# Kinetic resistances in series: rate control near equilibrium

## What I want to show

A surface reaction runs through steps $i$ with net rates $r_i=r_i^+-r_i^-$. Close to equilibrium I claim

$$r=\frac{A/RT}{\sum_j\sigma_j^2/r_{j,\mathrm{ex}}},\qquad X_{RC,i}=\frac{\sigma_i^2/r_{i,\mathrm{ex}}}{\sum_j\sigma_j^2/r_{j,\mathrm{ex}}}\ \ge 0 .$$

The first formula holds to first order in $A/RT$, the second in the limit $A\to0$. Each step acts as a resistance $\sigma_i^2/r_{i,\mathrm{ex}}$, and its degree of rate control is its share of the total resistance.

My conventions:

- $\sigma_i$ is the number of times step $i$ occurs per overall reaction as written, and $r$ is the overall rate.
- $A=-\Delta_rG$ is the affinity of the overall reaction, $A_i$ that of step $i$. Both are positive when the forward direction is favoured.
- $r_{i,\mathrm{ex}}$ is the common value of $r_i^+$ and $r_i^-$ at a reference equilibrium.
- $\nu_{ji}$ is the stoichiometric coefficient of species $j$ in step $i$, positive for products.
- $X_{RC,i}=\partial\ln r/\partial\ln k_i$, where $k_i$ is the forward rate constant. Temperature, gas composition, all equilibrium constants $K_j$ and the other forward constants are held fixed, so the reverse constant of step $i$ scales along with $k_i$.

## The system I keep in mind

I use a model of silicon deposition, $\mathrm{SiCl_2+H_2\rightleftharpoons Si(s)+2\,HCl}$, with an assumed mechanism on surface sites $*$:

- (a) $\mathrm{SiCl_2}+2*\ \rightleftharpoons\ \mathrm{Si(s)}+2\,\mathrm{Cl}*$
- (b) $\mathrm{H_2}+2*\ \rightleftharpoons\ 2\,\mathrm{H}*$
- (c) $\mathrm{H}*+\mathrm{Cl}*\ \rightleftharpoons\ \mathrm{HCl}+2*$

The gases are ideal, solid silicon has unit activity, and growth leaves the number of sites unchanged. The coverages obey

$$\dot\theta_{\mathrm{Cl}}=2r_a-r_c,\qquad \dot\theta_{\mathrm H}=2r_b-r_c .$$

At steady state $r_c=2r_a=2r_b$, so $\sigma=(1,1,2)$. The factor 2 makes this a useful case, because a lost square on $\sigma_c$ would show.

## Common ground

Every step is reversible and follows mean-field mass action. The mechanism has a single route: the steady balances $\sum_i\nu_{ji}r_i=0$, taken over all surface species $j$ including the vacant site, have a one-dimensional solution space spanned by $\sigma$.

The gas composition is moved smoothly away from a reference equilibrium at which all coverages are positive. I follow the steady state that starts there, and I take it to be twice continuously differentiable in the gas composition and the rate constants.

## Derivation A: adding affinities

**Step 1: flux and force.** Mass action with thermodynamically consistent rate constants gives $r_i^+/r_i^-=K_i/Q_i=e^{A_i/RT}$, where $Q_i$ is the reaction quotient of the step. Hence

$$r_i=r_i^-\left(e^{A_i/RT}-1\right).$$

At the reference equilibrium $A_i=0$ and $r_i^-=r_{i,\mathrm{ex}}$. To first order in the displacement,

$$r_i=r_{i,\mathrm{ex}}\frac{A_i}{RT}.$$

The change of $r_i^-$ multiplies a factor that is itself of first order, so it enters at second order.

**Step 2: one current.** At steady state the single route gives $r_i=\sigma_i r$. Therefore

$$\frac{A_i}{RT}=\frac{\sigma_i r}{r_{i,\mathrm{ex}}}.$$

**Step 3: the forces add.** Since $A_i=-\sum_j\nu_{ji}\mu_j$, with the sum over all species, the weighted sum $\sum_i\sigma_iA_i$ contains each surface species with the coefficient $\sum_i\sigma_i\nu_{ji}=0$. The overall reactants and products remain, so $\sum_i\sigma_iA_i=A$. I multiply the result of step 2 by $\sigma_i$ and sum:

$$\frac{A}{RT}=r\sum_i\frac{\sigma_i^2}{r_{i,\mathrm{ex}}}.$$

This is the rate formula. One factor $\sigma_i$ comes from the current through the step, the other from the weight of its affinity.

**Step 4: rate control.** The equilibrium coverages depend on the equilibrium constants and the reference gas, so they stay put when $k_i$ changes at fixed $K_i$. Hence $r_{i,\mathrm{ex}}\propto k_i$, and the other exchange rates do not change. With $\rho_i=\sigma_i^2/r_{i,\mathrm{ex}}$ I have $\partial\rho_i/\partial\ln k_i=-\rho_i$, and so

$$X_{RC,i}=-\frac{\partial}{\partial\ln k_i}\ln\sum_j\rho_j=\frac{\rho_i}{\sum_j\rho_j}.$$

May I differentiate the leading term alone? The rate vanishes at $A=0$ for every choice of the $k_i$. By the assumed smoothness $r=(A/RT)\,g$, where $g$ is continuously differentiable in the $k_i$ and tends to $1/\sum_j\rho_j>0$. The prefactor does not depend on $k_i$, so the limit of $\partial\ln r/\partial\ln k_i$ is the expression above.

All $\rho_i$ are non-negative, so $0\le X_{RC,i}\le1$, and the sum over the steps is 1.

## Derivation B: minimising a quadratic form over the coverages

Here I start from the coverages and do not put in $r_i=\sigma_i r$. It has to come out.

**Step 1: expand the rates.** I write each coverage as its equilibrium value times $e^{u_j}$ and each gas pressure as its equilibrium value times $e^{g_m}$. Mass action gives, to first order,

$$r_i=r_{i,\mathrm{ex}}x_i,\qquad x_i=f_i-\sum_j\nu_{ji}u_j,\qquad f_i=-\sum_m\nu_{mi}g_m ,$$

with $j$ running over surface species and $m$ over gases.

**Step 2: the steady state is a minimum.** Define

$$D(u)=\sum_i r_{i,\mathrm{ex}}x_i^2,\qquad \frac{\partial D}{\partial u_j}=-2\sum_i\nu_{ji}\,r_{i,\mathrm{ex}}x_i .$$

The derivatives vanish exactly when the linearised steady balances hold. As $D$ is a convex quadratic form, such a point is a minimum.

Site conservation does not disturb this. Each surface species holds one site and each step conserves sites, so a common shift of all $u_j$ of one site type leaves every $x_i$ unchanged. The site balance can then be met by choosing that shift.

For the deposition model, with the $\mathrm{SiCl_2}$ pressure raised by a factor $e^{\alpha}$ and the shift chosen so that $u_*=0$,

$$D=r_{a,\mathrm{ex}}(\alpha-2u_{\mathrm{Cl}})^2+r_{b,\mathrm{ex}}(2u_{\mathrm H})^2+r_{c,\mathrm{ex}}(u_{\mathrm{Cl}}+u_{\mathrm H})^2 .$$

**Step 3: which $x$ can be reached.** For any $u$, $\sum_i\sigma_ix_i=\sum_i\sigma_if_i\equiv\alpha$, because $\sum_i\sigma_i\nu_{ji}=0$. Conversely, the null space of $\nu$ is spanned by $\sigma$, so the vectors $\nu^{T}u$ fill the whole space orthogonal to $\sigma$. I can therefore minimise over all $x$ with $\sum_i\sigma_ix_i=\alpha$.

The number $\alpha$ depends on the gas alone. It equals $\ln(K/Q)$ for the overall reaction, since $Q=K$ at the reference, and thus $\alpha=A/RT$.

**Step 4: find the minimum.** The Cauchy–Schwarz inequality gives

$$\alpha^2=\Big(\sum_i\frac{\sigma_i}{\sqrt{r_{i,\mathrm{ex}}}}\sqrt{r_{i,\mathrm{ex}}}\,x_i\Big)^2\le\Big(\sum_i\frac{\sigma_i^2}{r_{i,\mathrm{ex}}}\Big)D .$$

Equality requires $r_{i,\mathrm{ex}}x_i=r\sigma_i$ with one common factor $r$. This is the single current through the steps. Inserting it into $\sum_i\sigma_ix_i=\alpha$ yields

$$r=\frac{\alpha}{\sum_i\sigma_i^2/r_{i,\mathrm{ex}}},\qquad D_{\min}=\frac{\alpha^2}{\sum_i\sigma_i^2/r_{i,\mathrm{ex}}}=\alpha r .$$

**Step 5: rate control without differentiating the rate formula.** At fixed gas composition $\alpha$ is fixed, so $\partial\ln r=\partial\ln D_{\min}$. When $r_{i,\mathrm{ex}}$ changes, the coverages readjust, but at the minimum their readjustment does not alter $D$ to first order. What remains is the explicit derivative $\partial D_{\min}/\partial r_{i,\mathrm{ex}}=x_i^2$. With $r_{i,\mathrm{ex}}\propto k_i$,

$$X_{RC,i}=\frac{r_{i,\mathrm{ex}}x_i^2}{\sum_jr_{j,\mathrm{ex}}x_j^2}\ge0 .$$

The sign is settled before any resistance is computed. Putting in $x_i=\sigma_ir/r_{i,\mathrm{ex}}$ turns this into $\rho_i/\sum_j\rho_j$, as in derivation A. The passage to $A\to0$ uses the same smoothness.

## Check on the full nonlinear model

I now solve the deposition model without linearising. Let $q$ be the $\mathrm{SiCl_2}$ pressure divided by its equilibrium value, with the other two pressures at their reference values, so $A/RT=\ln q$. Let $v=\theta_*/\theta_{*,\mathrm{eq}}$, and let $y$ and $z$ be $\theta_{\mathrm{Cl}}/\theta_*$ and $\theta_{\mathrm H}/\theta_*$ divided by their equilibrium values. I abbreviate $r_{i,\mathrm{ex}}$ as $e_i$. Then

$$r_a=e_av^2(q-y^2),\quad r_b=e_bv^2(1-z^2),\quad r_c=e_cv^2(yz-1).$$

Setting $r_a=r_b=r$, $r_c=2r$ and $w=r/v^2$ gives $y^2=q-w/e_a$, $z^2=1-w/e_b$ and $yz=1+2w/e_c$. Squaring the last relation leads to $c_2w^2+c_1w-(q-1)=0$ with

$$c_2=\frac{4}{e_c^2}-\frac{1}{e_ae_b},\qquad c_1=\frac1{e_a}+\frac q{e_b}+\frac4{e_c}.$$

The root that vanishes at $q=1$, together with the site balance, gives

$$w=\frac{2(q-1)}{c_1+\sqrt{c_1^2+4c_2(q-1)}},\quad v=\frac{1}{\theta_{*,\mathrm{eq}}+\theta_{\mathrm{Cl,eq}}\,y+\theta_{\mathrm{H,eq}}\,z},\quad r=wv^2 .$$

At $q=1$ the slope is $dr/dq=1/(1/e_a+1/e_b+4/e_c)$. This is the series formula, because $d\ln q/dq=1$ there.

For numbers I take assumed equilibrium coverages $\theta_{\mathrm{Cl,eq}}=$ 0.3 and $\theta_{\mathrm{H,eq}}=$ 0.2, which leave $\theta_{*,\mathrm{eq}}=$ 0.5. The exchange rates in the table are assumed too, counted per site. I set $q=$ 1.02.

| Step | $\sigma_i$ | $r_{i,\mathrm{ex}}$ / s⁻¹ | $\sigma_i^2/r_{i,\mathrm{ex}}$ / s | $X_{RC,i}$, series formula | $X_{RC,i}$, nonlinear model |
|---|---|---|---|---|---|
| a | 1 | 4 | 0.250 | 0.294 | 0.291 |
| b | 1 | 10 | 0.100 | 0.118 | 0.119 |
| c | 2 | 8 | 0.500 | 0.588 | 0.590 |

The series formula gives $r=$ 0.02330 s⁻¹ and the nonlinear model 0.02336 s⁻¹, so the linear value is lower by 0.28 percent.

Step a has the smallest exchange rate, yet step c has the largest degree of rate control. Its $\sigma_c^2=4$ outweighs its faster exchange.

Step 4 of derivation A takes the limit $A\to0$, and the plot shows how the nonlinear model approaches it: the curves give $X_{RC,i}$ against $q$, with the exchange rates, the equilibrium coverages and the other two pressures fixed at the values above. As $q\to1$ each curve runs into the horizontal line of the series formula. Further from equilibrium step a loses rate control to steps b and c, while step c keeps the largest share over the whole range shown.

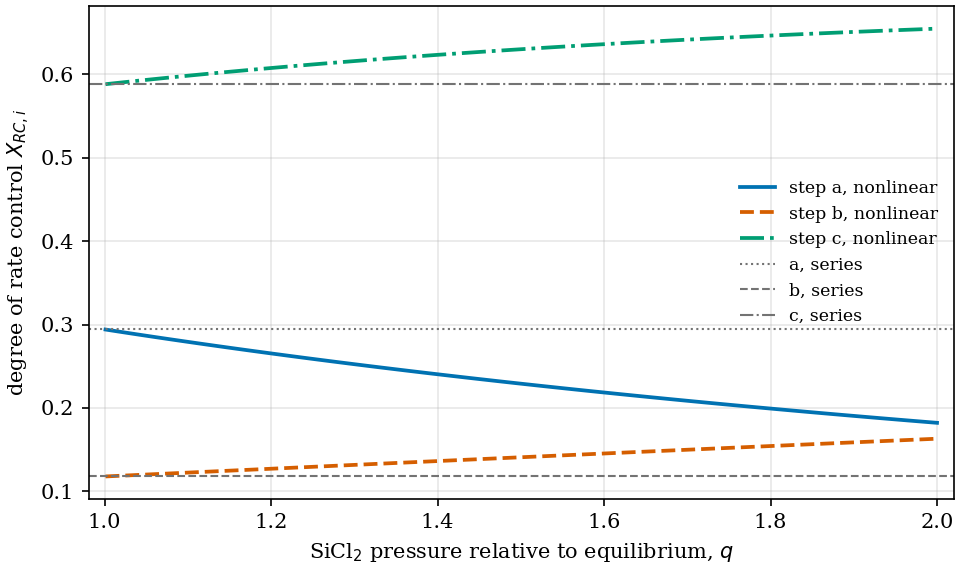

## What each route assumes

**Both routes** assume a single-route steady state, reversible steps with positive exchange rates, a smooth approach to the reference equilibrium, and $r_{i,\mathrm{ex}}\propto k_i$ at fixed equilibrium constants. The non-negative sign is therefore proved for the limit $A\to0$.

**Derivation A** takes from the rate law the ratio $r_i^+/r_i^-=e^{A_i/RT}$. It puts in the common current $r_i=\sigma_ir$ and the additivity of the affinities. It does not need the expansion of each rate in the coverages.

**Derivation B** needs that expansion, hence mass action in the coverages themselves, and one site per surface species. It uses the single route to show that every $x$ with $\sum_i\sigma_ix_i=\alpha$ can be reached. In return, the common current is a result, and the sign of $X_{RC,i}$ follows from a sum of squares.